# Photovoltage offset of photoemission barrier heights: limits and scaling

## What I am comparing

I take a metal film on an n-type semiconductor whose back contact is grounded to the spectrometer. The film has no lead of its own. Light creates electron–hole pairs, and the depletion field sends the holes to the metal. I call $J_{ph}>0$ the total density of positive charging current into the metal: collected holes plus net electron loss to vacuum. The photovoltage $V_{ph}$ is positive when the metal is positive with respect to the substrate. Barriers are energies, and $q>0$ is the elementary charge.

The metal Fermi level then lies $qV_{ph}$ below the substrate Fermi level $E_{F,s}$. The core level fixes the conduction-band edge $E_{C,i}$ at the interface through the known bulk separation of band edge and core level. Referred to the substrate, the reading is

$$\phi_{app}=E_{C,i}-E_{F,s}=\phi-qV_{ph},$$

where $\phi=E_{C,i}-E_{F,m}$ is the barrier actually present. The reading is too small by $qV_{ph}$.

My premises for the current are thermionic emission over the barrier, Boltzmann statistics, one isotropic effective mass $m^*$, an electron quasi-Fermi level that stays flat up to the interface, and no other return path. Counting electrons that cross the interface gives a flux $A^*T^2e^{-\phi_{app}/kT}$ from the semiconductor and $A^*T^2e^{-\phi/kT}$ from the metal, with

$$A^*=\frac{4\pi q m^*k^2}{h^3}.$$

For a barrier independent of bias, $\phi=\phi_B$, open circuit requires

$$A^*T^2\left(e^{-\phi_{app}/kT}-e^{-\phi_B/kT}\right)=J_{ph}.$$

With $J_0=A^*T^2e^{-\phi_B/kT}$ and $\phi_{app}=\phi_B-qV_{ph}$ this becomes

$$V_{ph}=\frac{kT}{q}\ln\left(1+\frac{J_{ph}}{J_0}\right).$$

If I instead take the diode law $J=J_0[\exp(qV/nkT)-1]$ with a fitted ideality factor $n$, the same balance gives

$$V_{ph}=\frac{nkT}{q}\ln\left[1+\frac{J_{ph}}{A^*T^2e^{-\phi_B/kT}}\right].$$

I use $n=1$ until the section on ideality.

## Dimensional analysis

I look for a current density built from $q$, $m^*$, $kT$ and $h$. Writing $J/q\sim (m^*)^a(kT)^b h^c$ and matching mass, length and time gives

$$a+b+c=0,\qquad 2b+2c=-2,\qquad -2b-c=-1,$$

so $a=1$, $b=2$, $c=-3$. The scale is $qm^*(kT)^2/h^3$, which is $A^*T^2$ up to the factor $4\pi$. The problem therefore has two independent groups,

$$\beta=\frac{\phi_B}{kT},\qquad j=\frac{J_{ph}}{A^*T^2},$$

and the voltage in thermal units depends on one combination of them:

$$\frac{qV_{ph}}{kT}=\ln(1+x),\qquad x=je^{\beta}=\frac{J_{ph}}{J_0}.$$

The reading has an equally compact form. I define a barrier set by the photocurrent,

$$\phi_c=kT\ln\frac{A^*T^2}{J_{ph}},$$

and the flux balance becomes

$$e^{-\phi_{app}/kT}=e^{-\phi_B/kT}+e^{-\phi_c/kT}.$$

So $\phi_{app}$ is a smoothed minimum of $\phi_B$ and $\phi_c$.

## Photocurrent: small and large

For $x\ll1$,

$$V_{ph}=\frac{kT}{q}\left(x-\frac{x^2}{2}+\dots\right).$$

The contact acts as a resistance–area product $kT/(qJ_0)$, and the leading correction lowers the linear estimate by the fraction $x/2$.

For $x\gg1$,

$$V_{ph}=\frac{kT}{q}\left(\ln x+\frac1x+\dots\right).$$

Each decade of photocurrent now adds $(kT/q)\ln 10$. The crossover is at $J_{ph}=J_0$, where $V_{ph}=(kT/q)\ln2$.

The effective mass enters through $x\propto1/m^*$. Doubling $m^*$ halves $V_{ph}$ in the small regime and lowers it by $(kT/q)\ln2$ in the large one, both to leading order.

## Barrier height: small and large

At fixed $T$ and $J_{ph}$ the crossover is $\phi_B=\phi_c$, because $x=e^{(\phi_B-\phi_c)/kT}$. The two sides are

$$\phi_{app}\simeq\phi_B-kT\,e^{-(\phi_c-\phi_B)/kT}\qquad(\phi_c-\phi_B\gg kT),$$

$$\phi_{app}\simeq\phi_c-kT\,e^{-(\phi_B-\phi_c)/kT}\qquad(\phi_B-\phi_c\gg kT).$$

On the second side the leading term no longer contains the barrier. The exact slope is

$$\frac{\partial\phi_{app}}{\partial\phi_B}=\frac{1}{1+x}.$$

This matters for pinning studies. Suppose the true barrier varies with metal work function $\Phi_M$ with slope $S=d\phi_B/d\Phi_M$. At common $T$ and $J_{ph}$ the substrate-referred readings have slope $S/(1+x)$. A large photovoltage thus imitates strong Fermi-level pinning.

Inverting the reading costs precision by the reciprocal factor: a small error in $\phi_{app}$ becomes an error $(1+x)$ times larger in $\phi_B$.

## Temperature

At fixed $J_{ph}$, $\phi_B$ and $m^*$, I differentiate with $d\ln x/dT=-(2+\beta)/T$:

$$\frac{dV_{ph}}{dT}=\frac{k}{q}\left[\ln(1+x)-(2+\beta)\frac{x}{1+x}\right].$$

For $j\le1$ and $\beta>0$ this is negative. If $x\le1$, then $\ln(1+x)<x\le2x/(1+x)$. If $x\ge1$, then

$$\frac{1+x}{x}\ln(1+x)=\ln x+\ln\left(1+\frac1x\right)+\frac{\ln(1+x)}{x}\le\ln x+2\ln2<\beta+2,$$

since $\ln x=\beta+\ln j\le\beta$. Cooling raises the photovoltage.

The limiting laws are

$$V_{ph}\simeq\frac{kJ_{ph}}{qA^*T}e^{\phi_B/kT}\left(1-\frac x2\right)\qquad(x\ll1),$$

$$V_{ph}\simeq\frac{\phi_B}{q}-\frac{kT}{q}\ln\frac{A^*T^2}{J_{ph}}+\frac{kT}{qx}\qquad(x\gg1).$$

The crossover temperature solves $A^*T_c^2e^{-\phi_B/kT_c}=J_{ph}$. With $u=\phi_B/(2kT_c)$ this is $ue^u=(\phi_B/2k)\sqrt{A^*/J_{ph}}$, hence

$$T_c=\frac{\phi_B}{2k\,W\!\left(\dfrac{\phi_B}{2k}\sqrt{\dfrac{A^*}{J_{ph}}}\right)},$$

where $W$ is the principal Lambert function. The root is unique because $J_0$ rises with $T$.

## Free-electron density: the flat-band bound

The bulk electron density $n_b$ does not appear in $V_{ph}$, but it bounds the depletion picture. For a nondegenerate bulk, $E_C-E_{F,s}=kT\ln(N_C/n_b)$ with $N_C=2(2\pi m^*kT/h^2)^{3/2}$. Subtracting this from $\phi_{app}$ leaves the band bending under illumination:

$$\psi=kT\ln\frac{J_{fb}}{J_{ph}+J_0},\qquad J_{fb}=qn_b\sqrt{\frac{kT}{2\pi m^*}}.$$

I require $\psi\gg kT$, hence $J_{ph}+J_0\ll J_{fb}$. Small $n_b$ brings the flat-band bound down in proportion; large $n_b$ raises it until $n_b\ll N_C$ fails. I therefore do not extend the low-temperature law to $T=0$ at fixed $n_b$, since $N_C\propto T^{3/2}$.

## Ideality factor

The fitted diode law multiplies both limits of $V_{ph}$ by $n$. I also want the case where $n$ comes from a barrier that grows with forward bias, $\phi(V)=\phi_B+(1-1/n)qV$. The flux balance, with $v=qV_{ph}/kT$, is then

$$x=e^{v/n}(1-e^{-v}).$$

Its limits are

$$v\simeq x-\left(\frac1n-\frac12\right)x^2\quad(x\ll1),\qquad v\simeq n\ln x+nx^{-n}\quad(x\gg1).$$

The leading large-current term agrees with the fitted law. The leading small-current term has no factor $n$.

The reference barrier must also be named. Against the barrier present under light, the reading is low by $qV_{ph}$. Against the zero-bias barrier of this model it is low by $qV_{ph}/n$, which tends to $kT\ln x$ at large $x$.

## A lead to the metal

Returning to $n=1$, I connect the film to the substrate ground through a conductance per area $G$:

$$J_{ph}=J_0\left(e^{qV/kT}-1\right)+GV.$$

For weak leakage, linearising about the floating value $V_{ph}$ gives

$$V\simeq V_{ph}-\frac{kT}{q}\,\frac{GV_{ph}}{J_0+J_{ph}}.$$

For strong leakage, with $G_0=qJ_0/kT$ and $qV\ll kT$,

$$V\simeq\frac{J_{ph}}{G+G_0}-\frac{qG_0J_{ph}^2}{2kT(G+G_0)^3}.$$

I place the crossover where the lead carries half the photocurrent:

$$V_h=\frac{kT}{q}\ln\left(1+\frac x2\right),\qquad G_h=\frac{J_{ph}}{2V_h}.$$

## Numbers: model Al/n-Si contact at 300 K and 60 K

I assume $\phi_B=$ 0.7 eV, $m^*/m_e=$ 0.9 and $n_b=$ 10¹⁵ cm$^{-3}$ at both temperatures, with $n=1$. The three photocurrent densities in the table are assumed too. The results belong to this model contact. The mass gives $A^*=$ 108 A cm$^{-2}$ K$^{-2}$.

The crossover current density $J_0$ is 1.69 × 10⁻⁵ A cm$^{-2}$ at 300 K and 6.21 × 10⁻⁵⁴ A cm$^{-2}$ at 60 K.

| $J_{ph}$ (A cm$^{-2}$) | $V_{ph}$ at 300 K (mV) | $\phi_{app}$ at 300 K (eV) | $V_{ph}$ at 60 K (mV) | $\phi_{app}$ at 60 K (eV) |
|---|---|---|---|---|
| 10⁻⁸ | 0.0153 | 0.700 | 538 | 0.162 |
| 10⁻⁶ | 1.48 | 0.699 | 562 | 0.138 |
| 10⁻⁴ | 50.0 | 0.650 | 586 | 0.114 |

For the middle row:

- The photocurrent barrier $\phi_c$ is 0.773 eV at 300 K and 0.138 eV at 60 K. The assumed $\phi_B$ lies between them, so the two temperatures sit on opposite sides of the crossover.
- The crossover temperature is $T_c=$ 273 K.
- The slope $\partial\phi_{app}/\partial\phi_B$ is 0.944 at 300 K and 6.21 × 10⁻⁴⁸ at 60 K. The cold reading reports the photocurrent, not the barrier.
- At 60 K the lead carries half the current at $G_h=$ 8.95 × 10⁻⁷ A V$^{-1}$ cm$^{-2}$. Holding the offset to 10 mV takes $G=$ 1.00 × 10⁻⁴ A V$^{-1}$ cm$^{-2}$.

At the largest photocurrent the remaining band bending is 0.392 eV at 300 K and 0.0751 eV at 60 K. Both exceed $10\,kT$, so the table stays within the depletion premise.

The apparent barrier $\phi_{app}$ is plotted against temperature for the three photocurrent densities of the table, with $\phi_B=$ 0.7 eV, $m^*/m_e=$ 0.9 and $n=1$ held fixed. On cooling, each curve leaves the assumed barrier and falls almost linearly, and a larger photocurrent moves this departure to higher temperature. The vertical line marks $T_c$ for the middle photocurrent, where the reading passes from one regime to the other.

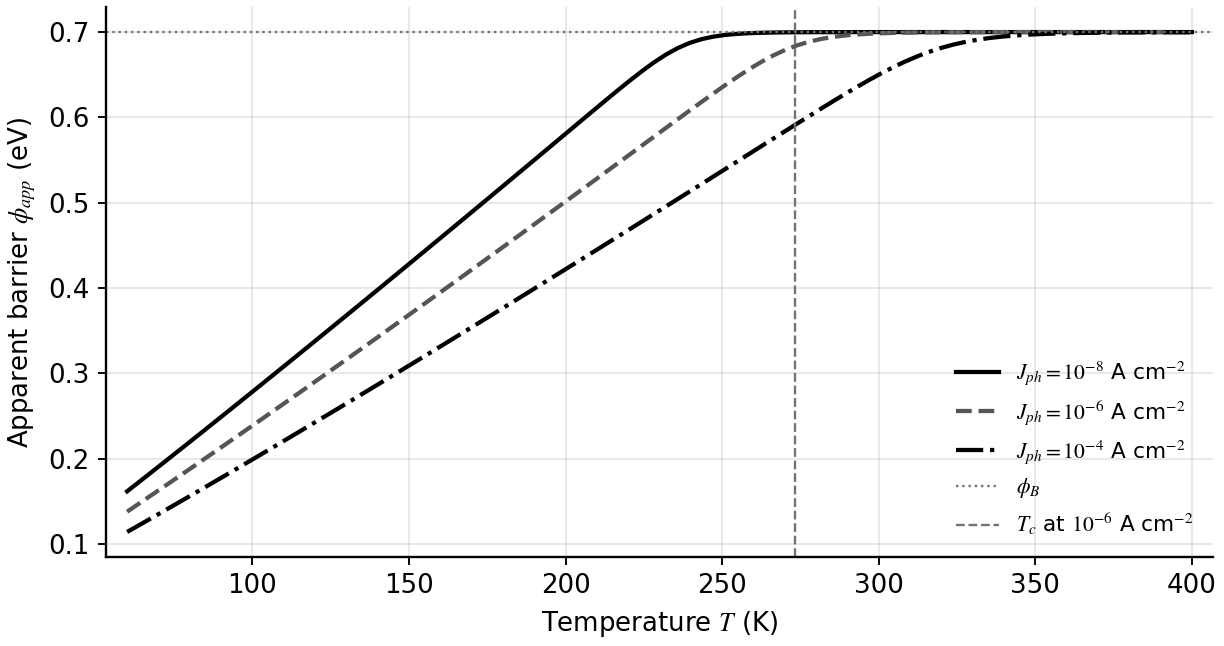

For the cold measurement I would refer the core level to the metal's own Fermi edge, recorded under the same illumination. That edge lies $qV_{ph}$ below $E_{F,s}$, so the new reference adds $qV_{ph}$ to the reading and returns

$$\phi_{app}+qV_{ph}=\phi.$$

This step needs neither $A^*$ nor $J_{ph}$; it requires one common photovoltage across the probed area.